# Carbon isotope shifts and the T₂ force field of CF₄

**Conventions.** The vibrations are harmonic. Isotopic substitution leaves the geometry and the force constants unchanged. Internal coordinates $S$ have potential energy $\tfrac12 S^TFS$ and kinetic energy $\tfrac12\dot S^TG^{-1}\dot S$. Normal coordinates $Q$ follow from $S=LQ$ with

$$LL^T=G,\qquad L^TFL=\Lambda,\qquad \lambda_k=\omega_k^2>0 .$$

The roots within a symmetry block are distinct. Wavenumbers are $\tilde\nu_k=\omega_k/(2\pi c)$.

## Problem 1. The shift in internal coordinates

Find the first-order change of $\lambda_k$ when $G$ changes by $dG$.

**Solution.** The two conditions on $L$ give $GFL=L\Lambda$. Differentiate at fixed $F$, multiply from the left by $L^{-1}$, and use $L^{-1}GF=\Lambda L^{-1}$. With $C=L^{-1}dL$,

$$d\Lambda=L^{-1}\,dG\,FL+\Lambda C-C\Lambda .$$

The diagonal elements of $\Lambda C-C\Lambda$ vanish because $\Lambda$ is diagonal. Since $FL=L^{-T}\Lambda$,

$$\boxed{\frac{d\lambda_k}{\lambda_k}=\left(L^{-1}\,dG\,L^{-T}\right)_{kk}}$$

## Problem 2. The shift in Cartesian coordinates

Let $S=Bu$ for Cartesian displacements $u$, so that $G=BM^{-1}B^T$. Express the shift for a mass change $dm_a$ of atom $a$ through the mass-weighted eigenvector.

**Solution.** Define $l=M^{-1/2}B^TL^{-T}$. Its columns are orthonormal, because $l^Tl=L^{-1}GL^{-T}=1$. They are eigenvectors of the mass-weighted Hessian, because $GL^{-T}=L$ gives

$$M^{-1/2}B^TFBM^{-1/2}\,l=M^{-1/2}B^TFL=l\Lambda .$$

Let $B_a$ contain the three columns of $B$ that belong to atom $a$. The matrix $B$ depends on geometry alone, so $dG=-(dm_a/m_a^2)\,B_aB_a^T$. The three components of $l$ on atom $a$ are $l_{ak}=m_a^{-1/2}(B_a^TL^{-T})_k$. Problem 1 and $d\lambda_k/\lambda_k=2\,d\omega_k/\omega_k$ then give

$$\boxed{\frac{d\omega_k}{\omega_k}=-\frac{dm_a}{2m_a}\,|l_{ak}|^2}$$

## Problem 3. The sum over a block

Sum the relative shifts over all modes of a block.

**Solution.** Cyclic permutation under the trace and $L^{-T}L^{-1}=G^{-1}$ give

$$\sum_k\frac{d\lambda_k}{\lambda_k}=\operatorname{tr}(G^{-1}dG)=d\ln\det G .$$

This is the differential product rule. The force constants have dropped out, so in a block of two modes one shift determines the other to first order.

## Problem 4. The T₂ block of CF₄

Place C at the origin and F atoms 1 to 4 along $(1,1,1)$, $(-1,-1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, with bond length $r$. For the $z$ partner of T₂ use

$$S_s=\tfrac12(\Delta r_1+\Delta r_2-\Delta r_3-\Delta r_4),\qquad S_b=\tfrac{r}{\sqrt2}(\Delta\alpha_{12}-\Delta\alpha_{34}).$$

Find $G$ and the summed carbon share $\sigma=|l_{C3}|^2+|l_{C4}|^2$.

**Solution.** Let $e_i$ be the bond unit vectors, with $e_i\cdot e_j=-\tfrac13$ for $i\ne j$. A displacement of F atom $i$ changes $r_i$ by its component along $e_i$. A displacement of atom 1 changes $r\alpha_{12}$ by its component along $-(e_1+3e_2)/(2\sqrt2)$, a unit vector perpendicular to $e_1$. The other angle terms follow by relabelling.

The F atoms therefore contribute $1$ to $G_{ss}$, $2$ to $G_{bb}$ and $0$ to $G_{sb}$, each times $\mu_F=1/m_F$. Translational invariance fixes the carbon coefficients as minus the sum of the fluorine ones. Carbon enters through $z_C$ with coefficients

$$b=\frac{2}{\sqrt3}\begin{pmatrix}-1\\2\end{pmatrix}.$$

With $\mu_C=1/m_C$,

$$G=\mu_F\begin{pmatrix}1&0\\0&2\end{pmatrix}+\mu_C\,bb^T
=\begin{pmatrix}\mu_F+\tfrac43\mu_C&-\tfrac83\mu_C\\-\tfrac83\mu_C&2\mu_F+\tfrac{16}3\mu_C\end{pmatrix},$$

$$\det G=2\mu_F(\mu_F+4\mu_C).$$

Write $p_k=|l_{Ck}|^2$. Problem 2 gives $d\lambda_k/\lambda_k=p_k\,d\mu_C/\mu_C$, and Problem 3 then gives

$$\sigma=p_3+p_4=\frac{4\mu_C}{\mu_F+4\mu_C}=\frac{4m_F}{m_C+4m_F}.$$

Carbon substitution preserves the tetrahedral symmetry. The three partners stay uncoupled and shift equally, so this one block suffices.

## Problem 5. One shift and the mixing angle

Show that $\lambda_3$, $\lambda_4$ and one first-order shift fix the mixing angle of a two-mode block up to a discrete ambiguity. Find the two solutions for the T₂ block.

**Solution.** Take any $L_0$ with $L_0L_0^T=G$. Up to signs of its columns, which do not affect $F$, every admissible $L$ is

$$L=L_0R(\theta),\qquad R=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.$$

With $A=L_0^{-1}dG\,L_0^{-T}$, the shift of the first mode is

$$\frac{d\lambda_1}{\lambda_1}=\frac{A_{11}+A_{22}}2+\frac{A_{11}-A_{22}}2\cos2\theta+A_{12}\sin2\theta .$$

If $A$ is not a multiple of the unit matrix, an attainable shift has two solutions modulo $\pi$. They merge when the shift equals an eigenvalue of $A$. Angles that differ by $\pi$ give the same $F=L^{-T}\Lambda L^{-1}$.

For the T₂ block choose

$$L_0=\begin{pmatrix}-g&h\\2g&h\end{pmatrix},\qquad g=\sqrt{\frac{4\mu_C+\mu_F}{3}},\qquad h=\sqrt{\frac{2\mu_F}{3}} .$$

Multiplication confirms $L_0L_0^T=G$. The vector $b$ is parallel to the first column, so $A_{11}$ is the one nonzero element of $A$. With $\nu_3$ as the first mode,

$$p_3=\sigma\cos^2\theta,\qquad p_4=\sigma\sin^2\theta .$$

The two solutions are $+\theta$ and $-\theta$.

## Problem 6. ¹²C/¹³C shifts of ν₃ and ν₄

Use the masses 12 amu and 13.00335 amu for the carbon isotopes and 18.9984 amu for fluorine. The model force field has the assumed constants $F_{ss}=$ 650 N/m, $F_{sb}=$ 90 N/m and $F_{bb}=$ 100 N/m.

(a) Calculate the shifts. (b) Recover the force field from $\tilde\nu_3$, $\tilde\nu_4$ and the shift of $\nu_3$. (c) Decide whether the shift of $\nu_4$ removes the ambiguity.

**Solution (a).** The roots follow from $\lambda^2-\lambda\operatorname{tr}(GF)+\det G\det F=0$, with $\nu_3$ the larger one. Since $p_k=\mu_C(L^{-1}b)_k^2$,

$$\lambda_3p_3+\lambda_4p_4=\mu_C\,b^TFb=\mu_CK,\qquad K=\tfrac43(F_{ss}-4F_{sb}+4F_{bb}).$$

Together with $p_3+p_4=\sigma$ this gives

$$p_3=\frac{\mu_CK-\sigma\lambda_4}{\lambda_3-\lambda_4}.$$

Here $K=$ 920 N/m and $\sigma=$ 0.864. There are two ways to apply the first-order result to the finite substitution:

- Linear in $\Delta m$: $\Delta\tilde\nu_k=-\tilde\nu_k\,p_k\,\Delta m/(2m_C)$.
- Linear in $\Delta G$: $\lambda_k'/\lambda_k=1+p_k\,\Delta\mu_C/\mu_C$, followed by the square root.

The last column of the table comes from the roots of the ¹³C block itself.

| Mode | $\tilde\nu$(¹²C) / cm⁻¹ | $p_k$ | Linear in $\Delta m$ / cm⁻¹ | Linear in $\Delta G$ / cm⁻¹ | Full roots / cm⁻¹ |
|---|---|---|---|---|---|
| $\nu_3$ | 1288.1 | 0.759 | −40.9 | −38.3 | −38.2 |
| $\nu_4$ | 633.6 | 0.105 | −2.77 | −2.56 | −2.78 |

In this model the $\Delta G$ form lies nearer to the full result for $\nu_3$, and the $\Delta m$ form lies nearer for $\nu_4$.

**Solution (b).** Take the full shift of $\nu_3$ as the reading and invert the $\Delta G$ form:

$$\cos^2\theta=\frac{1}{\sigma}\,\frac{1-(\tilde\nu_3'/\tilde\nu_3)^2}{1-m_C/m_C'} .$$

This gives $\theta=\pm$ 20.6°. Inserting each sign in $F=L^{-T}\Lambda L^{-1}$ yields two force fields:

| Force field | $F_{ss}$ / (N/m) | $F_{sb}$ / (N/m) | $F_{bb}$ / (N/m) |
|---|---|---|---|
| $\theta<0$ | 654 | 91.0 | 99.7 |
| $\theta>0$ | 331 | 172 | 261 |

The negative angle returns the assumed constants with a largest relative deviation of 1.1 %. The remaining difference comes from applying a first-order formula to a finite shift.

Inverting the $\Delta G$ form for $\theta$ means finding where the $\nu_3$ curve in the figure takes the value of the reading, −38.2 cm⁻¹. The curves show the shifts of both modes in this form against the mixing angle, with the masses and the ¹²C wavenumbers 1288.1 and 633.6 cm⁻¹ held fixed. The reading is met at two angles, $\theta=\pm$ 20.6°, and the $\nu_4$ curve has the same height at both.

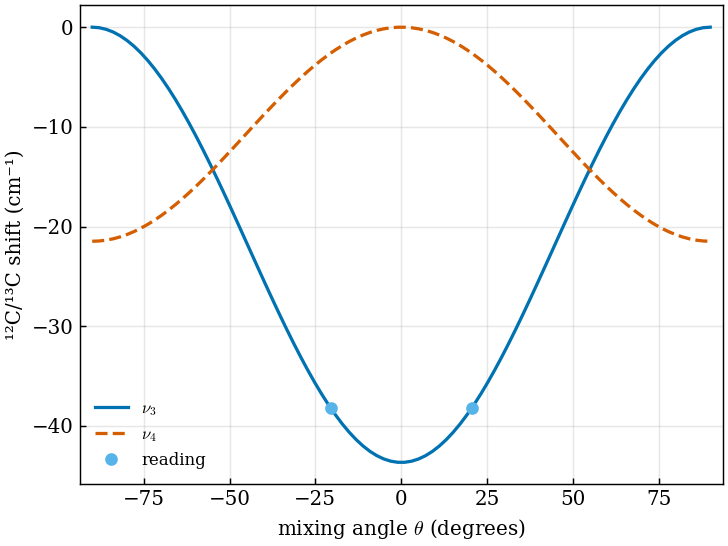

**Solution (c).** Reversing $\theta$ reverses the second column of $L_0$ relative to the first. The matrix that does this is

$$P=\frac13\begin{pmatrix}-1&-2\\-4&1\end{pmatrix},\qquad P^2=1,\qquad PGP^T=G .$$

It contains no masses. For $\bar F=P^TFP$ it follows that $G\bar F=P^{-1}(GF)P$, so $F$ and $\bar F$ have the same roots for every $m_C$ and every common $m_F$.

The partner of the assumed field has $\bar F_{ss}=$ 330 N/m, $\bar F_{sb}=$ 170 N/m and $\bar F_{bb}=$ 260 N/m. It reproduces both ¹²C wavenumbers and both full ¹³C shifts. The shift of $\nu_4$ therefore leaves the ambiguity in place. The choice between the two fields requires a datum other than the harmonic T₂ wavenumbers of tetrahedral isotopologues.